Dear colleague,

The absorber in your multilayer both reflects and absorbs, so its thickness is a compromise. Here is the design as a worked problem on a model mirror patterned on Ni/C, in a beam patterned on Cu Kα. The optical constants are assumed, so the numbers belong to the model.

## The problem

A periodic stack alternates a metal absorber $a$ with a carbon-like spacer $s$. Its period is $d$ = 4 nm, and the absorber fills a fraction $\Gamma$ of each period. The interfaces are sharp. A monochromatic, s-polarised beam of wavelength $\lambda$ = 0.154 nm arrives from vacuum at the grazing angle $\theta$, measured from the surface.

With the time factor $e^{-i\omega t}$, each refractive index is $n=1-\delta+i\beta$, where $\beta>0$ means absorption. The assumed constants are:

| Layer | $\delta$ | $\beta$ |
|---|---|---|
| absorber $a$ | 2.4 × 10⁻⁵ | 5 × 10⁻⁷ |
| spacer $s$ | 7 × 10⁻⁶ | 10⁻⁸ |

Find, for the first Bragg order:

1. the fraction $\Gamma$ that gives the highest peak reflectance of a stack with infinitely many periods, and the two layer thicknesses;
2. that peak reflectance and its angle, with a comparison at $\Gamma$ = 0.1, 0.3 and 0.5;
3. the reflectance at the same angle with 50, 100 and 200 periods.

## Solution

### Two coupled waves

Let $z$ point into the stack and let $k=2\pi/\lambda$. To first order in $\delta$ and $\beta$, the susceptibility is $\chi=n^2-1=-2\delta+2i\beta$. For s polarisation the field amplitude obeys

$$E''+k^2\left[\sin^2\theta+\chi(z)\right]E=0 .$$

Put $z=0$ at the centre of an absorber layer and write $q=2\pi/d$. The Fourier coefficients of $\chi(z)$ that we need are

$$\chi_0=-2\bar\delta+2i\bar\beta,\qquad \chi_{\pm1}=(\chi_a-\chi_s)\,S,\qquad S=\frac{\sin\pi\Gamma}{\pi},$$

with the averages $\bar\delta=\Gamma\delta_a+(1-\Gamma)\delta_s$ and $\bar\beta=\Gamma\beta_a+(1-\Gamma)\beta_s$.

Near the first Bragg order, take

$$E=A(z)\,e^{iqz/2}+B(z)\,e^{-iqz/2}.$$

I make three approximations, which together define weak contrast here: $A''$ and $B''$ are dropped beside $qA'$ and $qB'$; the waves $e^{\pm 3iqz/2}$ and higher are dropped; and the reflection of the vacuum surface itself is dropped. Collecting the two exponentials gives

$$A'=\frac{i}{q}(DA+KB),\qquad B'=-\frac{i}{q}(DB+KA),$$

$$D=k^2\left(\sin^2\theta+\chi_0\right)-\frac{q^2}{4},\qquad K=k^2\chi_1 .$$

Both $D$ and $K$ have the unit of an inverse length squared. For the design found below, $|K|/q^2$ = 0.0038.

### Reflection from infinitely many periods

In a single mode both amplitudes vary as $e^{\mu z}$, so $r=B/A$ is constant. Equating $A'/A$ and $B'/B$ gives

$$r+\frac1r=-2w,\qquad w=\frac DK .$$

The two roots are reciprocal. To choose between them, follow the net flux:

$$\frac{d}{dz}\left(|A|^2-|B|^2\right)=-\frac2q\left[\operatorname{Im}D\left(|A|^2+|B|^2\right)+2\operatorname{Im}K\,\operatorname{Re}(A^*B)\right].$$

Take $\delta_a>\delta_s$ and $\beta_a>\beta_s>0$, as in the data. Then $\operatorname{Im}D=2k^2\bar\beta$ exceeds $\operatorname{Im}K=2k^2S(\beta_a-\beta_s)$, because $\Gamma\ge S$ and $\beta_s>0$. Since $2|\operatorname{Re}(A^*B)|\le|A|^2+|B|^2$, the right side is negative. For one mode the left side is $2\operatorname{Re}\mu\,(1-|r|^2)|A|^2$. The mode that decays into the stack therefore has $|r|<1$, and its reflectance is $R_\infty=|r|^2$.

### The best angle at a fixed fraction

Separate what the angle controls from what the layers fix. Define

$$f=\frac{\beta_a-\beta_s}{\delta_a-\delta_s},\qquad y=\frac{\bar\beta}{S(\delta_a-\delta_s)},\qquad x=\frac{\sin^2\theta-2\bar\delta-(\lambda/2d)^2}{2S(\delta_a-\delta_s)} .$$

All three are pure numbers. The angle enters through $x$ alone, and

$$w=\frac{x+iy}{-1+if}.$$

Write $r=\rho e^{i\varphi}$ with $0<\rho<1$, and set

$$a=\frac12\left(\frac1\rho+\rho\right),\qquad b=\frac12\left(\frac1\rho-\rho\right),\qquad a^2-b^2=1 .$$

Then $w=-a\cos\varphi+ib\sin\varphi$. The imaginary part of $w(-1+if)=x+iy$ reads

$$y=-fa\cos\varphi-b\sin\varphi\le\sqrt{f^2a^2+b^2},$$

by the Cauchy–Schwarz inequality. With $a^2=1+b^2$ this becomes

$$b^2\ge\frac{y^2-f^2}{1+f^2}.$$

The right side is positive, because the inequality used for the flux also says $y>f$. A smaller $b$ means a larger $\rho=\sqrt{1+b^2}-b$, so the peak lies at equality. There

$$\cos\varphi=-\frac{fa}{y},\qquad \sin\varphi=-\frac by,\qquad x=-\frac fy .$$

Since $R_\infty=\rho^2=(a-b)/(a+b)$, the peak reflectance is

$$R_\infty=\frac{\sqrt{1+y^2}-\sqrt{y^2-f^2}}{\sqrt{1+y^2}+\sqrt{y^2-f^2}} .$$

### The best fraction

The contrast ratio $f$ does not contain $\Gamma$. At fixed $f$ the minimum $b$ rises with $y$, so the best fraction is the one that minimises $y$. With

$$g=\frac{\beta_s}{\beta_a-\beta_s},\qquad y=\pi f\,\frac{\Gamma+g}{\sin\pi\Gamma},$$

we see the compromise directly: the numerator measures mean absorption and the denominator measures the first-order coupling. Setting $dy/d\Gamma=0$ gives

$$\boxed{\tan(\pi\Gamma)=\pi\left[\Gamma+\frac{\beta_s}{\beta_a-\beta_s}\right]}$$

This equation has a single root between 0 and 1. For $0<\Gamma<1/2$, the function $\tan(\pi\Gamma)-\pi\Gamma$ rises from zero without bound and crosses the positive constant $\pi g$ once. At $\Gamma=1/2$ the derivative of $y$ is positive, and for $1/2<\Gamma<1$ the tangent is negative while the right side is positive. Because $y$ grows without bound at both ends of the interval, the root is the minimum.

The wavelength, the period and the values of $\delta$ have dropped out of the condition. Near-normal incidence was not needed either: the derivation holds at grazing angles for s polarisation under the stated approximations.

### Part 1: the layers

The data give

$g$ = 10⁻⁸ / (5 × 10⁻⁷ − 10⁻⁸) = 0.0204.

Solving the boxed equation numerically gives

**$\Gamma$ = 0.176.**

As a check, the left side is 0.6168 and the right side is 0.6168. The thicknesses are

- absorber: $\Gamma d$ = 0.1759 × 4 nm = **0.704 nm**;
- spacer: $(1-\Gamma)d$ = 0.8241 × 4 nm = **3.30 nm**.

### Part 2: the peak

At the optimum, the boxed equation turns the expressions for $y$ and $x$ into

$$y=\frac{f}{\cos\pi\Gamma},\qquad x=-\cos\pi\Gamma .$$

Here $f$ = 0.02882 and $y$ = 0.03387, so the peak reflectance is

**$R_\infty$ = 0.9651.**

The definition of $x$ now supplies the angle:

$$\sin^2\theta=\left(\frac{\lambda}{2d}\right)^2+2\bar\delta-\frac{\delta_a-\delta_s}{\pi}\sin(2\pi\Gamma).$$

The first term is [0.154 nm / (2 × 4 nm)]² = 3.706 × 10⁻⁴. The second is 1.998 × 10⁻⁵, and the third subtracts 4.836 × 10⁻⁶. Their sum is 3.857 × 10⁻⁴, hence

**$\theta$ = 1.125°.**

Bragg's law without refraction, $\sin\theta=\lambda/(2d)$, would put the peak at 1.103°.

The sign of the third term has a direct meaning. The real part of $r$ is negative, so the two waves oppose each other at the absorber centre, where $z=0$. The peak sits on the side of the Bragg band where the standing wave is weakened in the absorber.

For the other fractions, insert each $\Gamma$ into $y$ and then into $R_\infty$. Each row uses its own best angle:

| $\Gamma$ | $y$ | $R_\infty$ | $1-R_\infty$ |
|---|---|---|---|
| 0.1 | 0.0353 | 0.9601 | 0.0399 |
| 0.176 (optimum) | 0.0339 | 0.9651 | 0.0349 |
| 0.3 | 0.0359 | 0.9582 | 0.0418 |
| 0.5 | 0.0471 | 0.9282 | 0.0718 |

Equal layers lose 2.06 times as much of the incident power as the optimum does.

The maximum moves to larger $\Gamma$ and becomes lower as the spacer absorbs more. The curves show $R_\infty$ against $\Gamma$, always at the best angle, for the model's $\beta_s$ = 10⁻⁸ and for two other assumed values, 1 × 10⁻⁹ and 5 × 10⁻⁸; the other constants stay at $\beta_a$ = 5 × 10⁻⁷, $\delta_a$ = 2.4 × 10⁻⁵ and $\delta_s$ = 7 × 10⁻⁶. The vertical line marks the model's optimum, $\Gamma$ = 0.176.

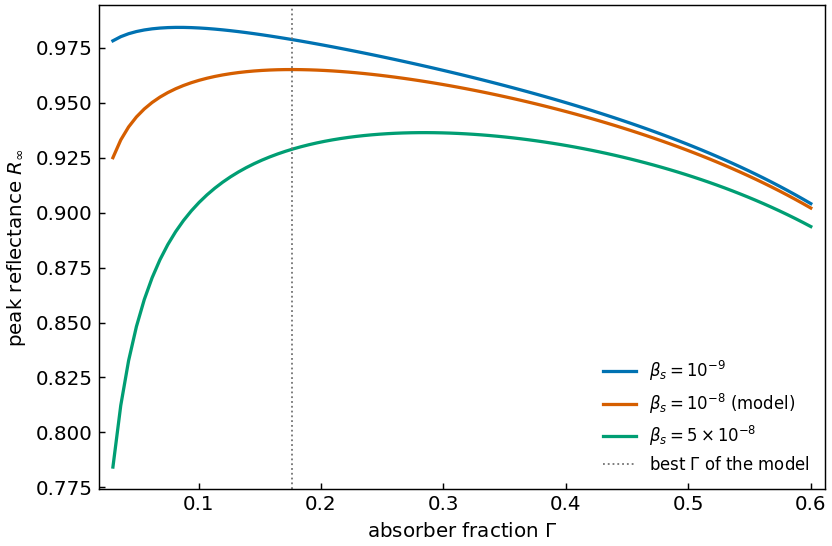

### A check against the full wave equation

The peak value can be tested without the two-wave approximation. Cut the stack at the centre of an absorber layer, so that one period is half an absorber, a spacer and half an absorber. In layer $j$ the normal wavenumber is $\kappa_j=k\sqrt{\sin^2\theta+\chi_j}$, and a thickness $h$ carries $(E,E')$ forward by

$$T_j(h)=\exp\left[h\begin{pmatrix}0&1\\-\kappa_j^2&0\end{pmatrix}\right]=\begin{pmatrix}\cos\kappa_jh&\kappa_j^{-1}\sin\kappa_jh\\-\kappa_j\sin\kappa_jh&\cos\kappa_jh\end{pmatrix}.$$

The matrix of the period is $M=T_a(\Gamma d/2)\,T_s((1-\Gamma)d)\,T_a(\Gamma d/2)$. By symmetry its diagonal elements are equal, so a Bloch wave has

$$\frac{E'}{E}=\zeta=\pm\sqrt{\frac{M_{21}}{M_{12}}} .$$

Matching to the incident and reflected waves in vacuum gives

$$r_{\rm full}=\frac{ik\sin\theta-\zeta}{ik\sin\theta+\zeta}.$$

The two signs give reciprocal values. Since $|p-\zeta|^2+|p+\zeta|^2=2(|p|^2+|\zeta|^2)$ with $p=ik\sin\theta$, both satisfy

$$|r_{\rm full}|+\frac1{|r_{\rm full}|}=2C,\qquad C=\frac{|M_{21}|+k^2\sin^2\theta\,|M_{12}|}{|M_{21}+k^2\sin^2\theta\,M_{12}|} .$$

The wave that decays into the absorbing stack carries power inward, which selects $|r_{\rm full}|=C-\sqrt{C^2-1}<1$. At the angle found above, $|r_{\rm full}|^2$ = 0.9646, against $R_\infty$ = 0.9651 from the two-wave formula. This calculation includes the surface reflection and all Fourier orders of the layer profile.

### Part 3: a finite number of periods

For your deposition run we need the decay rate of the field. From $A'/A$ and the equation for $r$,

$$\mu=\frac{iK}{2q}\left(r-\frac1r\right).$$

At the peak, $(r-1/r)/2=(ab/y)(f-i)$. Multiplying by the factor $-1+if$ in $K$ gives a real result, $\mu=-\kappa$. At the best fraction it reduces to

$$\kappa=\frac{4d}{\lambda^2}(\delta_a-\delta_s)\sin^2(\pi\Gamma)\sqrt{1+y^2}.$$

The unit is nm/nm² = 1/nm, and the value is $\kappa$ = 0.00316 nm⁻¹. The intensity of the decaying mode falls by a factor $e$ over $1/(2\kappa)$ = 158 nm, or 39.5 periods.

Let the stack have $N$ periods on a substrate that returns no wave, so $B(Nd)=0$. The second mode has amplitude ratio $1/r$ and grows as $e^{+\kappa z}$. Combining the two modes to meet this condition gives

$$r_N=\frac{r(1-\eta)}{1-r^2\eta},\qquad \eta=e^{-2\kappa Nd}.$$

Its squared modulus is

$$R_N=\frac{R_\infty(1-\eta)^2}{1-2R_\infty\eta\cos2\varphi+R_\infty^2\eta^2},\qquad \cos2\varphi=\frac{2(1+y^2)}{1+f^2}\cos^2(\pi\Gamma)-1 .$$

For the model, $\cos2\varphi$ = 0.449. The angle and fraction remain those of parts 1 and 2:

| Periods $N$ | Stack thickness $Nd$ (nm) | $\eta$ | $R_N$ |
|---|---|---|---|
| 50 | 200 | 0.282 | **0.599** |
| 100 | 400 | 0.0797 | **0.873** |
| 200 | 800 | 0.00635 | **0.958** |

As $N$ grows, $\eta$ tends to zero and $R_N$ tends to $R_\infty$. That is the limit for which the boxed condition fixes the best fraction. For this model mirror, the design is thus 0.704 nm of absorber and 3.30 nm of spacer in each period, set at 1.125° to the beam.